OPW block of the Mueller combined interpolation scheme, for a bcc d metal

1. Premises and conventions

I work in a crystal of N cells with one atom per cell of volume Ω, under periodic boundary conditions. R is a lattice vector, G a reciprocal lattice vector, k a fixed Bloch vector, and K = k + G. The plane waves

|K⟩ = (NΩ)^(−1/2) exp(iK·r)

are orthonormal. The d functions are φ_m(r) = R_d(r) Y_2m(r̂) with real harmonics, m = 1…5, and ∫R_d² r² dr = 1. I take R_d to vanish outside a sphere of radius s, and spheres on different sites do not overlap. The Bloch sums

|m⟩ = N^(−1/2) Σ_R exp(ik·R) φ_m(r − R)

are then orthonormal, because functions on different sites share no region and those on one site differ in their harmonics.

For a unit vector u = (x, y, z) I write Y_2m(u) = (5/4π)^(1/2) b_m(u), with

b₁ = (2z² − x² − y²)/2, b₂ = (√3/2)(x² − y²), b₃ = √3 xy, b₄ = √3 yz, b₅ = √3 zx.

H is Hermitian and lattice periodic, so it couples states of the same k alone. I use a finite set of K. The basis of plane waves and d sums is linearly independent if the spheres leave an open region between them, which I assume. In that region a vanishing combination reduces to its plane waves. Their finite sum is analytic, so it vanishes everywhere and all its coefficients are zero. The d coefficients then vanish too.

2. Overlap of a d sum with a plane wave

Since exp(iG·R) = 1, every site contributes the same amount:

⟨m|K⟩ = Ω^(−1/2) ∫ φ_m(r) exp(iK·r) d³r.

The expansion of a plane wave in spherical waves gives, for the angular part,

∫ Y_2m(r̂) exp(iK·r) dr̂ = 4π i² j₂(Kr) Y_2m(K̂) = −4π j₂(Kr) Y_2m(K̂).

I define the real form factor

f(K) = (20π/Ω)^(1/2) ∫ r² R_d(r) j₂(Kr) dr.

Because 4π(5/4π)^(1/2) = (20π)^(1/2), the overlap is

O_mK ≡ ⟨m|K⟩ = −f(K) b_m(K̂) = −(4π/5)^(1/2) f(K) Y_2m(K̂).

The minus sign is i². It is common to all m and K, so it cancels in every product of two overlaps.

3. The addition theorem, done by hand

I need Σ_m b_m(u) b_m(v) for unit vectors u = (x, y, z) and v = (x′, y′, z′). The first two terms are

b₁b₁′ = (3z² − 1)(3z′² − 1)/4,
b₂b₂′ = (3/4)(x² − y²)(x′² − y′²).

In the second I substitute

(x² − y²)(x′² − y′²) = 2(x²x′² + y²y′²) − (1 − z²)(1 − z′²).

The terms linear in z² and z′² cancel in the sum, which leaves

b₁b₁′ + b₂b₂′ = (3/2)(x²x′² + y²y′² + z²z′²) − 1/2.

The other three terms give 3(xy x′y′ + yz y′z′ + zx z′x′). These are the cross terms of (3/2)(u·v)². Hence

Σ_m b_m(u) b_m(v) = [3(u·v)² − 1]/2 = P₂(cos θ),

where θ is the angle between u and v.

4. Orthogonalised plane waves and their overlap

Let P = Σ_m |m⟩⟨m|. The d sums are orthonormal, so P² = P, and 1 − P is also a projector. I define

|K) = (1 − P)|K⟩ = |K⟩ − Σ_m |m⟩ O_mK.

Each |K) is orthogonal to every |m⟩. I leave it unnormalised. Then

S_KK′ ≡ (K|K′) = ⟨K|1 − P|K′⟩ = δ_KK′ − (O†O)_KK′,

and section 3 gives

S_KK′ = δ_KK′ − f(K) f(K′) P₂(cos θ_KK′).

For K = K′ the squared norm is (K|K) = 1 − f(K)². It is positive by linear independence.

5. The Hamiltonian block

I collect the elements before orthogonalisation as A_KK′ = ⟨K|H|K′⟩, D_mm′ = ⟨m|H|m′⟩ and M_mK = ⟨m|H|K⟩. After orthogonalisation the coupling between the blocks is

W_mK ≡ ⟨m|H|K) = M_mK − (DO)_mK, so M = DO + W.

The conduction block follows by expanding both projectors:

(K|H|K′) = [A − O†M − M†O + O†DO]_KK′.

I insert M and use D† = D. Three terms O†DO occur, two negative and one positive, so

(K|H|K′) = [A − O†DO − O†W − W†O]_KK′.

The energy −O†DO by itself depends on where I put the zero of energy. The sign of the orthogonality effect is therefore to be read from the secular matrix, where S enters as well:

(K|H|K′) − E S_KK′ = [A − E + O†(E − D)O − O†W − W†O]_KK′.

The term O†(E − D)O is positive semidefinite when E lies at or above the highest eigenvalue of D, and negative semidefinite when E lies at or below the lowest. Orthogonality is repulsive in the first case and attractive in the second.

I now take a flat d block, D = E_d·1, and a hybridisation of d symmetry, W_mK = −g(K) b_m(K̂) with real g. With f′ = f(K′) and g′ = g(K′),

(K|H|K′) − E S_KK′ = A_KK′ − E δ_KK′ + [(E − E_d) f f′ − f g′ − g f′] P₂(cos θ_KK′).

This is the orthogonalised plane-wave block. P₂ is negative for some angles, but f f′ P₂ = O†O is a positive semidefinite matrix, so a single negative element does not make the term attractive.

6. What the d block adds

For E ≠ E_d I eliminate the d amplitudes. This subtracts W†(E_d − E)⁻¹W from the conduction block, which adds g g′ P₂/(E − E_d). The bracket becomes a complete square, and the secular matrix is

A_KK′ − E δ_KK′ + (E − E_d) F(K) F(K′) P₂(cos θ_KK′), F(K) = f(K) − g(K)/(E − E_d).

The sum of orthogonality and hybridisation thus keeps the sign of E − E_d. It pushes up above E_d and pulls down below it.

7. Can fitted pseudopotential coefficients absorb the P₂ term?

Let A_KK′ = (ħ²K²/2m_e) δ_KK′ + V(|K − K′|), and let me keep W explicit between the blocks. I write K in units of 2π/a, with a the cubic lattice constant. At the bcc zone-boundary point H, k = (1,0,0), and the allowed K have integer components with an odd sum. The shortest star has the six vectors of type (1,0,0), all with f = f₁ and g = g₁.

I freeze the energy in the bracket of section 5 at E* and define

τ = (E* − E_d) f₁² − 2 f₁g₁.

On this star θ is 0°, 90° or 180°, and P₂ is 1, −1/2 or 1. The term is then reproduced by three shifts:

V(0) → V(0) + τ,
V(√2) → V(√2) − τ/2,
V(2) → V(2) + τ.

At E = E* this replacement is an identity. At another energy it omits (E − E*) f₁² P₂.

With an enlarged set the absorption breaks down. The step from (1,0,0) to (1,1,1) also has length √2, but there cos θ = 1/√3 and P₂ = 0, so it demands no shift. The step from (1,0,0) to (0,1,0) demands −τ/2. One coefficient V(√2) cannot meet both demands unless τ = 0. For an enlarged set I therefore keep the P₂ term explicit.

8. What enlarging the set does to the overlap

The matrices O†O and Λ = OO† have the same nonzero eigenvalues. Λ is 5 × 5, with

Λ_mm′ = Σ_K f(K)² b_m(K̂) b_m′(K̂).

So at most five eigenvalues of S differ from 1, and they are 1 − λ, with λ an eigenvalue of Λ. Each added K adds a positive semidefinite matrix to Λ, so no λ can fall. Linear independence keeps every λ below 1 for a finite set. For the complete set of K, Parseval's theorem gives Λ_mm′ = ⟨m|m′⟩ = δ_mm′. All five λ then tend to 1, and five eigenvalues of S tend to 0. An OPW set that is enlarged without end becomes linearly dependent.

At H, I include complete stars, so Λ has full cubic symmetry. By Schur's lemma it is λ_e on the pair b₁, b₂ (E_g) and λ_t on the triple b₃, b₄, b₅ (T_2g). The T_2g weight of a direction is

w_t = b₃² + b₄² + b₅² = 3(x²y² + y²z² + z²x²),

and the E_g weight is 1 − w_t, since P₂(1) = 1. Taking traces,

λ_e = (1/2) Σ_K f² (1 − w_t), λ_t = (1/3) Σ_K f² w_t.

The first three stars are six vectors (1,0,0) with w_t = 0, eight vectors (1,1,1) with w_t = 1, and twenty-four vectors (2,1,0) with w_t = 12/25. Their form factors are f₁, f₂, f₃, and their contributions are

star (1,0,0): 3f₁² to λ_e, 0 to λ_t
star (1,1,1): 0 to λ_e, (8/3)f₂² to λ_t
star (2,1,0): 12(13/25)f₃² to λ_e, 8(12/25)f₃² to λ_t

9. The E_g level with free-electron diagonal elements

To isolate orthogonality I prescribe A_KK′ = ε_K δ_KK′, with ε_K = ħ²K²/2m_e, and W = 0. Linear independence ensures that a Hermitian operator on the basis space with these elements exists.

On star σ the vector with components f(K) b₁(K̂) has squared length λ_σ, the star's share of λ_e. Vectors for different m are orthogonal on each star, because the star's part of Λ is diagonal. As ε_K is constant on a star, one normalised vector per star carries the whole b₁ coupling, and the secular matrix between these vectors is

(ε_σ − E) δ_σσ′ + (E − E_d)(λ_σ λ_σ′)^(1/2).

This is a diagonal matrix plus one of rank one. Its determinant vanishes, for E different from every ε_σ, when

1 + (E − E_d) Σ_σ λ_σ/(ε_σ − E) = 0.

The partner b₂ gives the same equation. With the first star alone, λ₁ = 3f₁² and

E₁ = ε₁ + λ₁(ε₁ − E_d)/(1 − λ₁).

The shift is upward for ε₁ > E_d. The star (1,1,1) leaves this level unchanged, since it has no E_g weight. With the star (2,1,0), of energy ε₃ and share λ₃ = 12(13/25)f₃², I clear the denominators:

p(E) = (ε₁ − E)(ε₃ − E) + (E − E_d)[λ₁(ε₃ − E) + λ₃(ε₁ − E)] = 0.

Let ε₁ > E_d. Then p(ε₁) = λ₁(ε₁ − E_d)(ε₃ − ε₁) > 0. At E₁ the terms with the factor ε₃ − E₁ cancel, which leaves p(E₁) = λ₃(E₁ − E_d)(ε₁ − E₁) < 0. A root lies between ε₁ and E₁. It is the lower root, because the coefficient of E² is 1 − λ₁ − λ₃ > 0. The enlarged set reduces the upward shift but does not reverse it.

10. A radial function with a closed form factor

I choose R_d(r) = C (r/s)²(1 − r²/s²)⁴ for r < s, and zero outside. Normalisation gives C² s³ J = 1, with

J = ∫₀¹ x⁶(1 − x²)⁸ dx = (1/2) B(7/2, 9),

where B is the beta function. With q = Ks I need ∫₀¹ x⁴(1 − x²)⁴ j₂(qx) dx. The series of the spherical Bessel function is

j_l(z) = Σ_n (−1)ⁿ z^(l+2n) / [2ⁿ n! (2l + 2n + 1)!!].

For l = 2 the nth term requires

∫₀¹ x^(6+2n)(1 − x²)⁴ dx = 2⁴·4! / [(2n + 7)(2n + 9)(2n + 11)(2n + 13)(2n + 15)].

These five factors extend (2n + 5)!! to (2n + 15)!!, the double factorial of j₇. The integral is therefore 2⁴·4! j₇(q)/q⁵, and

f(K) = [20π s³/(ΩJ)]^(1/2) · 2⁴·4! · j₇(q)/q⁵.

11. Numerical illustration: a model bcc metal of the iron kind

The model has an assumed lattice constant a = 2.9 Å and an assumed d level E_d = 8 eV above the zero of the free-electron energies. I also assume the radial function of section 10, with touching spheres, s = √3a/4. The cell volume is Ω = a³/2. Then s³/Ω = 3√3/32, so the form factors at H do not depend on a. The results belong to this model.

The three stars have q = 2.72, 4.71 and 6.08, which gives

f₁ = 0.162, f₂ = 0.308, f₃ = 0.317.

The squared OPW norms 1 − f² are 0.974, 0.905 and 0.900. The free-electron energy of the first star is ε₁ = 17.9 eV, which lies above E_d. As the set grows, the overlap eigenvalues and the lowest E_g level become:

OPW set | 1 − λ_e | 1 − λ_t | E_g level (eV)
(1,0,0) | 0.921 | 1 | 18.73
plus (1,1,1) | 0.921 | 0.746 | 18.73
plus (2,1,0) | 0.295 | 0.361 | 18.66

In the first row there is no T_2g combination, and the entry 1 states that λ_t = 0. Orthogonality raises the E_g level above ε₁ by 0.849 eV in the six-wave set and by 0.770 eV in the largest set. Over the same enlargement the smallest overlap eigenvalue falls from 0.921 to 0.295, although no single OPW of the largest set has a squared norm below 0.900. The approach to linear dependence shows in the eigenvalues of S, where the P₂ terms of many waves add up.

The step in section 9 from E₁ to the lower root of p(E) is plotted here as the shift of the E_g level from ε₁ against E_d, with a = 2.9 Å, the radial function of section 10 and W = 0 held fixed. Both shifts are upward for E_d below ε₁, vanish at E_d = ε₁ and are downward beyond it. The larger set reduces the upward shift and deepens the downward one.

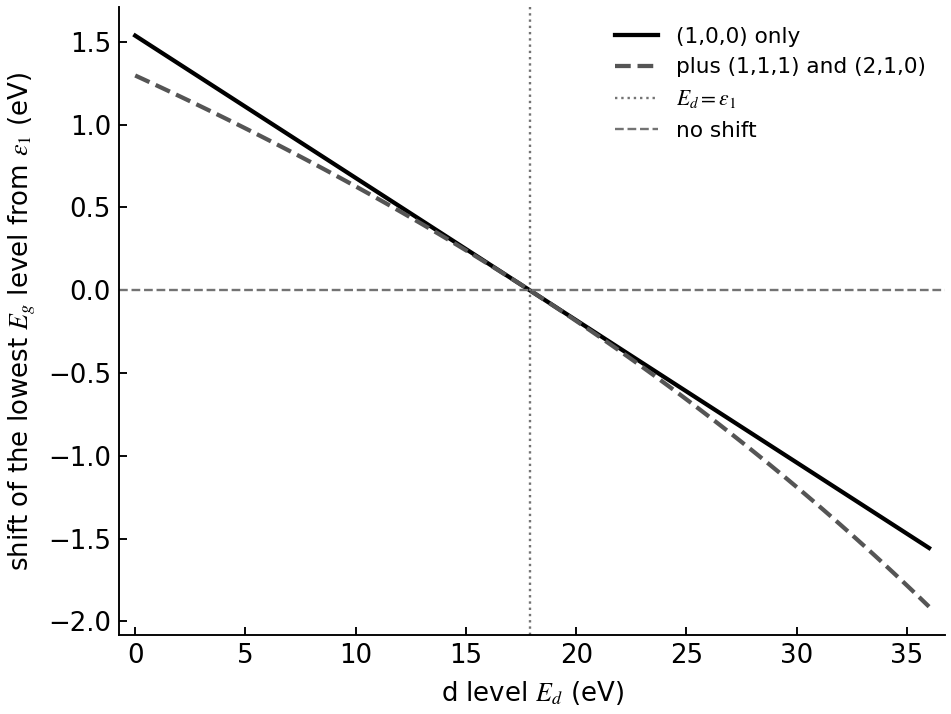

